# The Moshinsky atom: density, natural orbitals and occupation numbers

## Premises and conventions

Two spin-1/2 fermions of mass $m$ move nonrelativistically in an isotropic three-dimensional harmonic trap of angular frequency $\omega_0$. They interact through a spin-independent harmonic pair potential. Energies are measured in $\hbar\omega_0$, lengths in $\sqrt{\hbar/m\omega_0}$ and frequencies in $\omega_0$. With $\mathbf p=-i\nabla$ the Hamiltonian is

$$H=\tfrac12\left(p_1^2+r_1^2\right)+\tfrac12\left(p_2^2+r_2^2\right)+w(\mathbf r_1-\mathbf r_2),\qquad w(\mathbf r)=\tfrac12Kr^2. \tag{1}$$

The interaction is attractive for $K>0$ and repulsive for $K<0$. Throughout, $K>-1/2$, so that

$$W=\sqrt{1+2\cdot K}$$

is real and positive.

**Density matrix.** Let $\Psi(\mathbf r_1,\mathbf r_2)$ be the real, normalised spatial part of the ground state, shown below to belong to a spin singlet. Each spin direction then has the one-particle density matrix

$$\gamma_0(\mathbf r,\mathbf r')=\int\Psi(\mathbf r,\mathbf r_2)\,\Psi(\mathbf r',\mathbf r_2)\,d^3r_2,\qquad \operatorname{Tr}\gamma_0=1, \tag{2}$$

and the density is $n(\mathbf r)=2\gamma_0(\mathbf r,\mathbf r)$. The natural orbitals are the eigenfunctions of $\gamma_0$, and the occupation numbers $\nu$ are its eigenvalues. They add up to 1, and a spatial orbital holds $2\nu$ particles. The entropy is $-\sum\nu\ln\nu$, with the conventions $0\ln0=0$ and $0^0=1$.

**Kohn–Sham potential.** This is the local potential $v_s$ whose lowest orbital, doubly occupied, has the density $n$. Its additive constant is fixed by $v_s(0)=0$.

**Oscillator functions.** In one Cartesian coordinate $u$, the oscillator of frequency $\Omega$ has the complete orthonormal set of eigenfunctions

$$\phi_k(u)=\left(\frac{\Omega}{\pi}\right)^{1/4}\frac{H_k(\sqrt\Omega\,u)}{\sqrt{2^k\,k!}}\,e^{-\Omega u^2/2},\qquad k=0,1,2,\dots, \tag{3}$$

where $H_k$ is the Hermite polynomial with leading coefficient $2^k$. The coordinate connects neighbouring states, and

$$\langle k|u|k+1\rangle=\sqrt{\frac{k+1}{2\Omega}},\qquad \langle k|u^2|k\rangle=\frac{2k+1}{2\Omega},\qquad \langle k|p_u^2|k\rangle=\frac{(2k+1)\,\Omega}{2}. \tag{4}$$

**Müller functional.** A trial density matrix $\gamma$ is taken to be the same for both spin directions, real, symmetric and positive semidefinite, with trace 1 and finite $\operatorname{Tr}\gamma(p^2+r^2)$. In terms of its real eigenfunctions $\chi_i$ and eigenvalues $\nu_i$, its nonnegative square root is

$$A(\mathbf r,\mathbf r')=\sum_i\sqrt{\nu_i}\,\chi_i(\mathbf r)\chi_i(\mathbf r').$$

With $n_\gamma(\mathbf r)=2\gamma(\mathbf r,\mathbf r)$, the Müller functional is defined by

$$E_M[\gamma]=\operatorname{Tr}\gamma\,(p^2+r^2)+V_M[\gamma],$$

$$V_M[\gamma]=\iint\left[\tfrac12n_\gamma(\mathbf r)n_\gamma(\mathbf r')-A(\mathbf r,\mathbf r')^2\right]w(\mathbf r-\mathbf r')\,d^3r\,d^3r'. \tag{5}$$

The first term of $V_M$ is the Hartree energy and the second is the exchange-correlation energy. In the one-body term and in the exchange-correlation term, the sum over two spins has cancelled a factor $1/2$. If $\gamma$ projects on a single orbital, then $A=\gamma$ and the second term removes half of the first. In that case $E_M$ is the expectation value of $H$ with the orbital doubly occupied, which is the restricted Hartree–Fock energy expression.

## Statement of the results

**Ground state.** The ground state is a singlet. Its energy and its interaction energy $V=\langle w\rangle$ are

$$E=\tfrac32(1+W),\qquad V=\frac32\,\frac{K}{W}. \tag{6}$$

**Density and Kohn–Sham potential.** The density is Gaussian, and the Kohn–Sham potential is harmonic with frequency $b$:

$$n(\mathbf r)=2\left(\frac b\pi\right)^{3/2}e^{-br^2},\qquad v_s(\mathbf r)=\tfrac12b^2r^2,\qquad b=\frac{2W}{1+W}. \tag{7}$$

**Natural orbitals and occupations.** The natural orbitals are products of three functions (3), one for each Cartesian direction, with frequency $\Omega=\sqrt W$. The occupations per dimension are

$$\lambda_k=(1-x)\,x^k,\qquad x=\left(\frac{\sqrt W-1}{\sqrt W+1}\right)^2, \tag{8}$$

and the orbital with quantum numbers $k_1,k_2,k_3$ has the occupation

$$\nu_{k_1k_2k_3}=(1-x)^3\,x^{k_1+k_2+k_3}. \tag{9}$$

**Entropy.** The entropy per dimension is

$$S=-\ln(1-x)-\frac{x\ln x}{1-x}, \tag{10}$$

and the entropy of the three-dimensional $\gamma_0$ is $3S$.

**Müller functional.** At the ground-state density matrix,

$$V_M[\gamma_0]=\begin{cases}V, & -\tfrac12<K\le0,\\[2pt] WV=\tfrac32K, & K\ge0.\end{cases} \tag{11}$$

For $K>0$ the minimum over all trial density matrices is

$$E_M^{\min}=3\sqrt{1+K}. \tag{12}$$

The minimiser is unique: it is the projector on the oscillator ground state of frequency $\sqrt{1+K}$ centred at the origin.

## Proofs

### Ground state

Introduce the coordinates

$$\mathbf R=\frac{\mathbf r_1+\mathbf r_2}{\sqrt2},\qquad \mathbf s=\frac{\mathbf r_1-\mathbf r_2}{\sqrt2}.$$

The transformation is orthogonal. It therefore preserves the volume element, the sum of the two Laplacians and the sum of the squares, $r_1^2+r_2^2=R^2+s^2$. The interaction becomes $w=Ks^2$, and (1) separates:

$$H=\left(-\tfrac12\nabla_R^2+\tfrac12R^2\right)+\left(-\tfrac12\nabla_s^2+\tfrac12W^2s^2\right).$$

These are two independent three-dimensional oscillators of frequencies 1 and $W$. Their zero-point energies add up to $E=\tfrac32(1+W)$, and the nondegenerate lowest spatial eigenfunction is

$$\Psi=\left(\frac{W}{\pi^2}\right)^{3/4}\exp\left(-\tfrac12R^2-\tfrac12Ws^2\right). \tag{13}$$

Exchange of the particles sends $\mathbf s$ to $-\mathbf s$ and leaves $\Psi$ unchanged. Antisymmetry of the total state then requires the singlet spin function.

The Gaussian (13) has the moments $\langle R^2\rangle=3/2$ and $\langle s^2\rangle=3/(2W)$. Hence $V=K\langle s^2\rangle=\tfrac32(K/W)$, which proves (6). Since $\mathbf r_1\cdot\mathbf r_2=\tfrac12(R^2-s^2)$, the same moments give the position correlation

$$D\equiv\langle\mathbf r_1\cdot\mathbf r_2\rangle=\frac{3(W-1)}{4W}, \tag{14}$$

which has the sign of $K$.

### Density matrix and density

The function (13) is a product of three identical factors, one for each Cartesian direction. Let $u$ and $v$ be the coordinates of the two particles along one direction. The corresponding components of $\mathbf R$ and $\mathbf s$ are $(u\pm v)/\sqrt2$, so each factor is

$$\psi(u,v)=\left(\frac{W}{\pi^2}\right)^{1/4}e^{-a(u^2+v^2)+cuv},\qquad a=\frac{1+W}{4},\quad c=\frac{W-1}{2}. \tag{15}$$

The integral (2) factorises in the same way. Thus $\gamma_0$ is the product of three kernels

$$g(u,u')=\int\psi(u,v)\,\psi(u',v)\,dv=\frac{\sqrt W}{\pi}\,e^{-a(u^2+u'^2)}\int e^{-2av^2+c(u+u')v}\,dv.$$

Completing the square in $v$ gives the value $\sqrt{\pi/2a}\,\exp[c^2(u+u')^2/8a]$ for the last integral. With $u^2+u'^2=\tfrac12(u+u')^2+\tfrac12(u-u')^2$, the kernel becomes

$$g(u,u')=\sqrt{\frac{W}{2\pi a}}\,\exp\left[-\frac{4a^2-c^2}{8a}(u+u')^2-\frac a2(u-u')^2\right].$$

The values of $a$ and $c$ in (15) give $4a^2-c^2=W$ and $W/(2a)=b$. Therefore

$$g(u,u')=\sqrt{\frac b\pi}\,\exp\left[-\frac b4(u+u')^2-\frac{1+W}{8}(u-u')^2\right]. \tag{16}$$

On the diagonal, $g(u,u)=\sqrt{b/\pi}\,e^{-bu^2}$. The product over three directions, doubled for spin, is the density in (7).

### Kohn–Sham potential

The lowest orbital of a local potential can be chosen positive. If it is doubly occupied and has the density (7), it equals

$$\varphi=\sqrt{n/2}=\left(\frac b\pi\right)^{3/4}e^{-br^2/2}.$$

Differentiation gives $\nabla^2\varphi=(b^2r^2-3b)\varphi$. Solving the Kohn–Sham equation $-\tfrac12\nabla^2\varphi+v_s\varphi=\varepsilon\varphi$ for the potential yields

$$v_s=\varepsilon+\frac{\nabla^2\varphi}{2\varphi}=\varepsilon-\tfrac32b+\tfrac12b^2r^2.$$

The convention $v_s(0)=0$ fixes $\varepsilon=3b/2$. This is the ground-state energy of the oscillator of frequency $b$, so $\varphi$ is the lowest orbital of $v_s$, as the definition demands. This completes the proof of (7).

### Natural orbitals

Mehler's formula states that, for real $y$, $z$ and $|t|<1$,

$$\sum_{k=0}^\infty\frac{t^k}{2^k\,k!}H_k(y)H_k(z)=\frac{1}{\sqrt{1-t^2}}\exp\left[\frac{2tyz-t^2(y^2+z^2)}{1-t^2}\right].$$

Put $y=\sqrt\Omega\,u$ and $z=\sqrt\Omega\,v$, and multiply both sides by $\sqrt{1-t^2}\,\sqrt{\Omega/\pi}\,e^{-\Omega(u^2+v^2)/2}$. By (3), the result is

$$\sqrt{1-t^2}\sum_{k=0}^\infty t^k\phi_k(u)\phi_k(v)=\sqrt{\frac\Omega\pi}\,\exp\left[-\frac\Omega2\,\frac{1+t^2}{1-t^2}\,(u^2+v^2)+\frac{2\Omega t}{1-t^2}\,uv\right]. \tag{17}$$

The right side has the form of (15), with $\Omega$ and $t$ still free. The two exponents agree when

$$\Omega\,\frac{1+t^2}{1-t^2}=\frac{1+W}{2},\qquad \frac{2\Omega t}{1-t^2}=\frac{W-1}{2}. \tag{18}$$

The sum and the difference of these equations are

$$\Omega\,\frac{1+t}{1-t}=W,\qquad \Omega\,\frac{1-t}{1+t}=1.$$

Their product gives $\Omega^2=W$, and the second of them then determines $t$:

$$\Omega=\sqrt W,\qquad t=\frac{\sqrt W-1}{\sqrt W+1}. \tag{19}$$

Because $W>0$, the condition $|t|<1$ of Mehler's formula is met. The prefactors agree as well, since $\sqrt{\Omega/\pi}=(W/\pi^2)^{1/4}$. With $x=t^2$, the wave function has the expansion

$$\psi(u,v)=\sqrt{1-x}\,\sum_{k=0}^\infty t^k\,\phi_k(u)\,\phi_k(v). \tag{20}$$

The coefficients are square summable, so the series converges in the mean square and can be inserted term by term into the integral that defines $g$. Orthonormality of the $\phi_k(v)$ removes the cross terms:

$$g(u,u')=\sum_{k=0}^\infty(1-x)\,x^k\,\phi_k(u)\,\phi_k(u'). \tag{21}$$

Each $\phi_k$ is thus an eigenfunction of $g$ with eigenvalue $\lambda_k=(1-x)x^k$. The $\phi_k$ are complete, so the list contains every eigenvalue, and the geometric series gives $\sum_k\lambda_k=1$. The eigenfunctions of the product of three such kernels are the products of three $\phi_k$, and the eigenvalues multiply. This proves (8) and (9).

The occupation (9) depends on the quantum numbers through $N=k_1+k_2+k_3$. The shell $N$ contains $\tfrac12(N+1)(N+2)$ orbitals, and any orthonormal basis of the shell is an equally valid set of natural orbitals. The total weight of the shell is

$$P_N=\tfrac12(N+1)(N+2)\,(1-x)^3\,x^N. \tag{22}$$

For $K=0$ one has $x=0$, and the lowest orbital carries the whole weight. For $K\ne0$ one has $0<x<1$, and every natural orbital is occupied.

The replacement $W\to1/W$ reverses the sign of $t$ in (19) and leaves $x$ unchanged. An attraction $K$ and the repulsion $K'=-K/W^2$ therefore have the same occupation numbers.

### Entropy and one-body energies

Differentiating the geometric series with respect to $x$ gives

$$\sum_k k\lambda_k=\frac{x}{1-x},\qquad \sum_k(k+1)\lambda_k=\frac{1}{1-x}. \tag{23}$$

Since $\ln\lambda_k=\ln(1-x)+k\ln x$, the entropy per dimension is

$$S=-\sum_k\lambda_k\ln\lambda_k=-\ln(1-x)-\ln x\sum_kk\lambda_k,$$

and (23) turns this into (10). The logarithm of the product (9) is a sum of three terms, each of which contributes $S$. The entropy of $\gamma_0$ is therefore $3S$. The derivative $dS/dx=-\ln x/(1-x)^2$ is positive for $0<x<1$, and $x$ increases with $K$ for $K>0$, so the entropy rises with the strength of the attraction.

The two sums in (23) add up to $\sum_k(2k+1)\lambda_k=(1+x)/(1-x)$, which by (18) equals $(1+W)/(2\Omega)$. The matrix elements (4) then give

$$\langle u^2\rangle=\frac{1+W}{4\Omega^2}=\frac1{2b},\qquad \langle p_u^2\rangle=\frac{1+W}{4}. \tag{24}$$

The first value is the second moment of the density (7). For two particles and three directions, the kinetic energy is $3\langle p_u^2\rangle$ and the trap energy is $3\langle u^2\rangle$. With $V=3(W^2-1)/(4W)$, the three parts of the energy add up to

$$\frac{3(1+W)}{4}+\frac{3(1+W)}{4W}+\frac{3(W^2-1)}{4W}=\frac32(1+W),$$

in agreement with (6).

Equation (18) also gives $\Omega/b=(1+x)/(1-x)$. For $K\neq0$ this ratio exceeds 1, so the most strongly occupied natural orbital is a narrower Gaussian than the Kohn–Sham orbital.

### The Müller functional for a harmonic interaction

For any trial $\gamma$, define the centroid, the displacement from it and the variance:

$$\bar{\mathbf r}=\operatorname{Tr}\gamma\,\mathbf r,\qquad \mathbf q=\mathbf r-\bar{\mathbf r},\qquad \sigma^2=\operatorname{Tr}\gamma\,q^2.$$

The interaction in (5) can then be written as

$$w(\mathbf r-\mathbf r')=\tfrac12K\left(q^2+q'^2-2\,\mathbf q\cdot\mathbf q'\right).$$

The integrals of $n_\gamma$, $n_\gamma\mathbf q$ and $n_\gamma q^2$ are $2$, $0$ and $2\sigma^2$. The Hartree term is therefore $\tfrac14K(4\sigma^2+4\sigma^2)=2\sigma^2K$.

In the exchange-correlation term, the operator identity $A^2=\gamma$ gives $\int A(\mathbf r,\mathbf r')^2\,d^3r'=\gamma(\mathbf r,\mathbf r)$. The parts with $q^2$ and $q'^2$ thus contribute $-K\sigma^2$ together. The remaining part is $+KC$, where

$$C=\iint A(\mathbf r,\mathbf r')^2\,\mathbf q\cdot\mathbf q'\,d^3r\,d^3r'=\sum_{i,j}\sqrt{\nu_i\nu_j}\;\bigl|\langle\chi_i|\mathbf q|\chi_j\rangle\bigr|^2\ge0. \tag{25}$$

The second form follows on inserting the expansion of $A$ twice. Adding the contributions gives

$$V_M[\gamma]=K\left(\sigma^2+C\right). \tag{26}$$

### Value at the ground-state density matrix

For $\gamma_0$ the centroid is zero, and (24) gives $\sigma^2=3(1+W)/(4W)$. In (25), a Cartesian component of $\mathbf q$ changes the quantum number of its own direction by one and leaves the other two unchanged. Each of those two directions contributes the factor $\sum_k\lambda_k=1$.

There are three components, and each pair $(k,k+1)$ occurs in two orders. Using (4), the relation $\sqrt{\lambda_k\lambda_{k+1}}=|t|\,\lambda_k$, and then (23) and (18), one finds

$$C=6\sum_k\sqrt{\lambda_k\lambda_{k+1}}\;\frac{k+1}{2\Omega}=\frac{3|t|}{\Omega(1-x)}=\frac{3\,|W-1|}{4W}=|D|. \tag{27}$$

Equation (26) becomes

$$V_M[\gamma_0]=\frac34\,\frac{K}{W}\bigl(1+W+|W-1|\bigr).$$

The bracket equals 2 for $W\le1$ and $2W$ for $W\ge1$, which proves (11).

The ground-state interaction energy can be written in a parallel form:

$$V=\tfrac12K\left\langle|\mathbf r_1-\mathbf r_2|^2\right\rangle=K\left(\sigma^2-D\right).$$

The functional thus replaces the correlation $D$ by $-|D|$. This is the right value for repulsion and has the wrong sign for attraction. The one-body term of $E_M[\gamma_0]$ equals the ground-state kinetic plus trap energy, so for $K>0$

$$E_M[\gamma_0]-E=K\left(|D|+D\right)=\frac32\left(1-\frac1W\right)K. \tag{28}$$

### Minimum for attraction

Let $K>0$. Inserting (26) and $\operatorname{Tr}\gamma\,r^2=\sigma^2+\bar r^2$ into (5) gives

$$E_M[\gamma]=\operatorname{Tr}\gamma\left[p^2+(1+K)\,q^2\right]+\bar r^2+KC. \tag{29}$$

The operator in square brackets is twice the Hamiltonian of an oscillator of frequency $\sqrt{1+K}$ centred at $\bar{\mathbf r}$. Its lowest eigenvalue, $3\sqrt{1+K}$, is nondegenerate. The trace is an average of its eigenvalues with nonnegative weights that sum to 1, so it is at least $3\sqrt{1+K}$. The other two terms of (29) are nonnegative, the last one by (25).

Equality requires $\bar{\mathbf r}=0$ and requires $\gamma$ to be the projector on the ground state $\chi_0$ of that oscillator. For this projector $C=|\langle\chi_0|\mathbf q|\chi_0\rangle|^2=0$, so the bound is attained. This proves (12) and the uniqueness of the minimiser.

The minimiser is a projector on one orbital, so $E_M^{\min}$ is also the restricted Hartree–Fock minimum. Its occupations are $1,0,0,\dots$, and its entropy is zero. The identities

$$4(1+K)-(1+W)^2=(W-1)^2,\qquad \frac{1+W}{2}-b=\frac{(W-1)^2}{2(1+W)}$$

show that $\sqrt{1+K}>\tfrac12(1+W)>b$ for $K>0$. Hence the minimum lies above $E$, and the mean square radius $3/(2\sqrt{1+K})$ of the minimiser is smaller than the ground-state value $3/(2b)$. Since $\gamma_0$ is not a projector, it is not the minimiser, and

$$E<E_M^{\min}<E_M[\gamma_0]\qquad(K>0). \tag{30}$$

The coupling $K$ runs from the noninteracting limit to $K$ = 10 in the plot of these three energies, calculated from (6), (12) and (28). The curves start together at $3\hbar\omega_0$ and separate in the order (30) as the attraction grows. At strong coupling $E_M[\gamma_0]$ rises almost linearly in $K$, whereas $E$ and $E_M^{\min}$ grow only as $\sqrt K$, so minimisation removes most of the error but leaves a gap that widens with $K$.

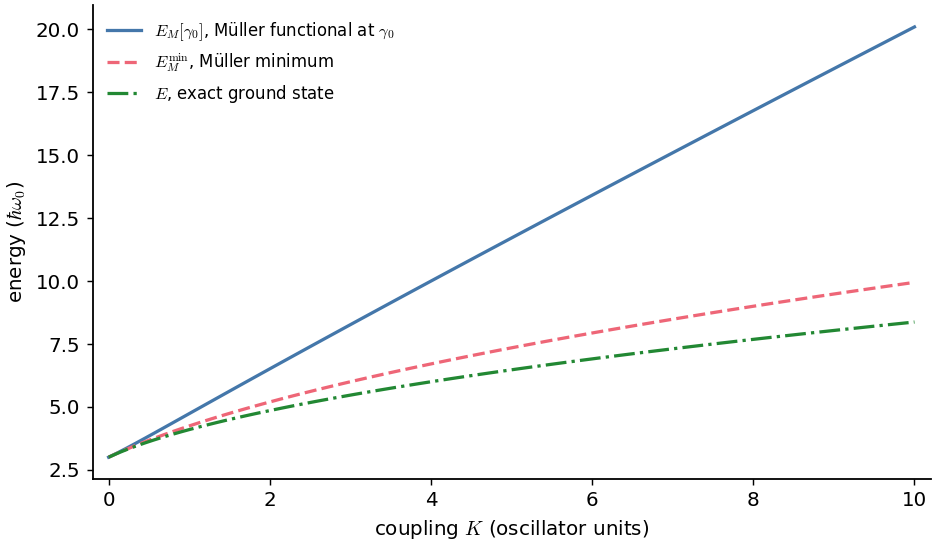

## Numerical illustration: test of the Müller functional

Take a weak attraction, $K$ = 0.1, and a strong attraction, $K$ = 10. Equations (7), (8), (10) and (22) give the following ground-state quantities in oscillator units.

| Quantity | $K$ = 0.1 | $K$ = 10 |
|---|---|---|
| Relative frequency $W$ | 1.095 | 4.583 |
| Kohn–Sham frequency $b$ | 1.046 | 1.642 |
| Natural-orbital frequency $\Omega$ | 1.047 | 2.141 |
| Occupation ratio $x$ | 5.19 × 10⁻⁴ | 0.132 |
| Shell weight $P_0$ | 0.9984 | 0.6542 |
| Shell weight $P_1$ | 0.00156 | 0.259 |
| Shell weight $P_2$ | 1.61 × 10⁻⁶ | 0.0683 |
| Entropy of $\gamma_0$ | 0.0133 | 1.35 |
| Mean square radius | 1.435 | 0.9137 |

Equations (6), (11), (12) and (28) give the energies, in units of $\hbar\omega_0$.

| Quantity | $K$ = 0.1 | $K$ = 10 |
|---|---|---|
| Interaction energy $V$ | 0.1369 | 3.2733 |
| $V_M[\gamma_0]$ | 0.1500 | 15.0000 |
| Ground-state energy $E$ | 3.1432 | 8.3739 |
| $E_M^{\min}$ | 3.1464 | 9.9499 |
| $E_M[\gamma_0]$ | 3.1562 | 20.1006 |

Evaluated with the ground-state natural orbitals and occupations, the functional overestimates the interaction energy by the factor $W$. The total energy is then too high by 0.416 % at the weak coupling and by 140 % at the strong coupling.

Minimisation lowers these errors to 0.104 % and 18.8 %, in the order required by (30). It does so with the mean square radii 1.430 and 0.4523, both below the ground-state values, and with the whole occupation in one orbital. In the ground state, the natural orbitals above the lowest carry 0.156 % of the occupation at $K$ = 0.1 and 34.6 % at $K$ = 10.